## Reading a donor's envelope from its momentum tail

**Lecturer.** A calculation for a shallow donor in GaN yields two results, made up for this exercise and rounded as data are:

- 1s–2p transition energy: $\Delta$ = 18.9 ± 0.2 meV
- fraction of the conduction-band weight beyond wave number $K$ = 2 nm$^{-1}$: $w$ = 3.7 × 10⁻⁴ ± 0.2 × 10⁻⁴

The errors are independent standard deviations. Find $m^*$, $\varepsilon$ and $a^*$, then test the envelope method. Assume an isotropic, parabolic band edge at $k=0$ and a singly charged donor whose potential is $-e^2/(4\pi\varepsilon_0\varepsilon r)$ everywhere.

**Student.** Two data for three unknowns?

**Lecturer.** Two parameters, $m^*$ and $\varepsilon$, fix the rest:

$$a^*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m^*e^2},\qquad Ry^*=\frac{\hbar^2}{2m^*a^{*2}},\qquad \Delta=\tfrac34 Ry^*.$$

The normalised 1s envelope is $F(r)=e^{-r/a^*}/\sqrt{\pi a^{*3}}$. With $F(\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf r}F\,d^3r$,

$$|F(\mathbf k)|^2=\frac{64\pi a^{*3}}{(1+k^2a^{*2})^4},$$

and weights are integrals over $d^3k/(2\pi)^3$.

**Student.** Then with $q=Ka^*$ the weight beyond $K$ is

$$W(q)=\frac{32}{\pi}\int_q^\infty\frac{x^2\,dx}{(1+x^2)^4}\;\to\;\frac{32}{5\pi q^5}\quad(q\to\infty).$$

I set the limit equal to $w$ and get $a^*$ = 2.80 nm. Done.

**Lecturer.** Your limit replaces the integrand by the larger $x^{-6}$, so it overestimates $W$ and hence $a^*$. Substitute $x=\cot t$ and put $\varphi=\arctan(1/q)$:

$$W(q)=\frac{32}{\pi}\int_0^{\varphi}\cos^2t\,\sin^4t\,dt=\frac2\pi\left[\varphi-\frac{\sin4\varphi}{4}-\frac{\sin^32\varphi}{3}\right].$$

Solving $W(q)=w$ numerically gives $q$ = 5.50 and $a^*=q/K$ = 2.75 nm.

**Student.** Does that shift matter, given the error in $w$?

**Lecturer.** Differentiate the integral at its lower limit:

$$\frac{\delta a^*}{a^*}=-\frac1s\frac{\delta w}{w},\qquad s=-\frac{d\ln W}{d\ln q}=\frac{32q^3}{\pi W(q)(1+q^2)^4}.$$

Here $s$ = 4.82, so the standard deviation of $a^*$ is 0.031 nm. Your shift exceeds it.

Your limit meets the given $w$ at a larger $a^*$ than the full weight does, and where the full weight equals $w$, the limit already lies above $w+\sigma_w$. Both are plotted against $a^*$ at fixed $K$ = 2 nm$^{-1}$, with horizontal lines at $w$ and one standard deviation $\sigma_w$ to either side.

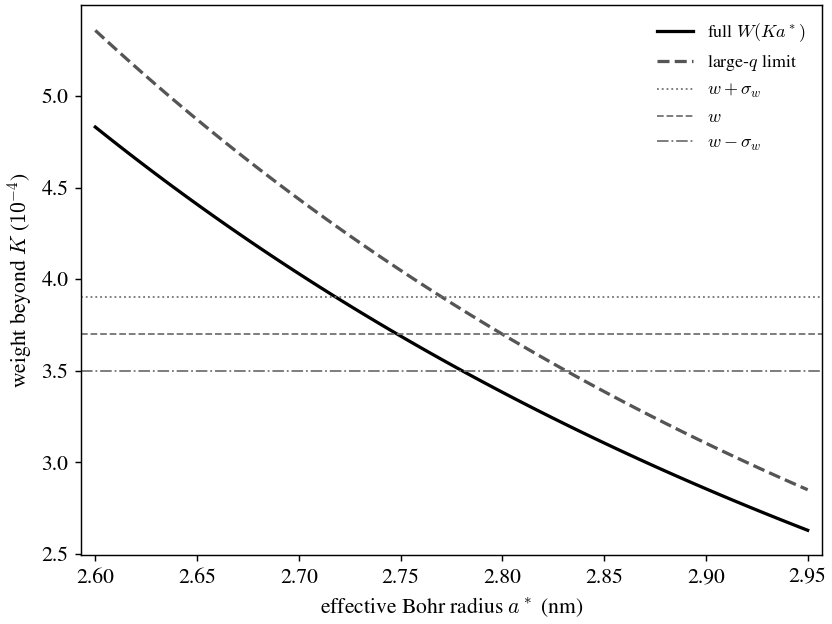

**Student.** Fine. Then $Ry^*=4\Delta/3$ = 25.2 meV, and

$$m^*=\frac{\hbar^2}{2Ry^*a^{*2}},\qquad \varepsilon=\frac{e^2}{8\pi\varepsilon_0Ry^*a^*}.$$

**Lecturer.** To first order their errors are

$$\frac{\delta m^*}{m^*}=-\frac{\delta\Delta}{\Delta}+\frac2s\frac{\delta w}{w},\qquad
\frac{\delta\varepsilon}{\varepsilon}=-\frac{\delta\Delta}{\Delta}+\frac1s\frac{\delta w}{w}.$$

The two terms in each are independent, so their standard deviations add in quadrature. With $m_0$ the free-electron mass:

| Inferred parameter | Value | Standard deviation |
|---|---|---|
| $m^*/m_0$ | 0.200 | 0.0050 |
| $\varepsilon$ | 10.4 | 0.16 |

**Student.** I have my parameters. Why should I distrust the method that gave them?

**Lecturer.** It keeps one band. Let all states coupled to the edge lie $E_g$ below it, and omit spin–orbit coupling. Write $\Pi^2$ for the sum of their squared momentum matrix elements along one axis. First-order $\mathbf k\cdot\mathbf p$ theory gives these states the weight $\hbar^2k^2\Pi^2/(m_0^2E_g^2)$. The second-order energy gives

$$\frac{1}{m^*}=\frac1{m_0}+\frac{2\Pi^2}{m_0^2E_g}.$$

Eliminate $\Pi^2$ and use $\langle k^2\rangle=1/a^{*2}$:

$$P=\left(1-\frac{m^*}{m_0}\right)\frac{Ry^*}{E_g}.$$

This weight is small if $Ry^*\ll E_g$. With the compiled gap of 3.44 eV at 300 K (Wing 2021), taken as error-free, $P$ = 0.00586.

**Student.** For its error I combine those of $m^*$ and $Ry^*$ in quadrature.

**Lecturer.** They aren't independent: a larger $\Delta$ raises $Ry^*$ and lowers $m^*$, and both changes raise $P$. Return to quantities with independent errors:

$$P=\frac1{E_g}\left(Ry^*-\frac{\hbar^2}{2m_0a^{*2}}\right),$$

$$\sigma_P=\frac1{E_g}\sqrt{\left(Ry^*\frac{\sigma_\Delta}{\Delta}\right)^2+\left(\frac{\hbar^2}{m_0a^{*2}}\,\frac{\sigma_w}{s\,w}\right)^2}.$$

This gives 8.4 × 10⁻⁵; your recipe gives the smaller value 7.2 × 10⁻⁵.

**Student.** And the condition that $a^*$ exceed the lattice spacing?

**Lecturer.** Bloch wave vectors stay inside the Brillouin zone, while $F(\mathbf k)$ extends beyond it. Model the zone as a sphere of radius $\pi/d$, with an assumed cell length $d$ = 0.5 nm. The weight outside is $W(\pi a^*/d)$ = 1.31 × 10⁻⁶, with standard deviation 7.3 × 10⁻⁸ from $w$. For $a^*\gg d$ it tends to $32d^5/(5\pi^6a^{*5})$, which is small.

**Student.** So which criterion is strained more?

**Lecturer.** The one on the gap: in this model $P$ exceeds the weight outside the zone.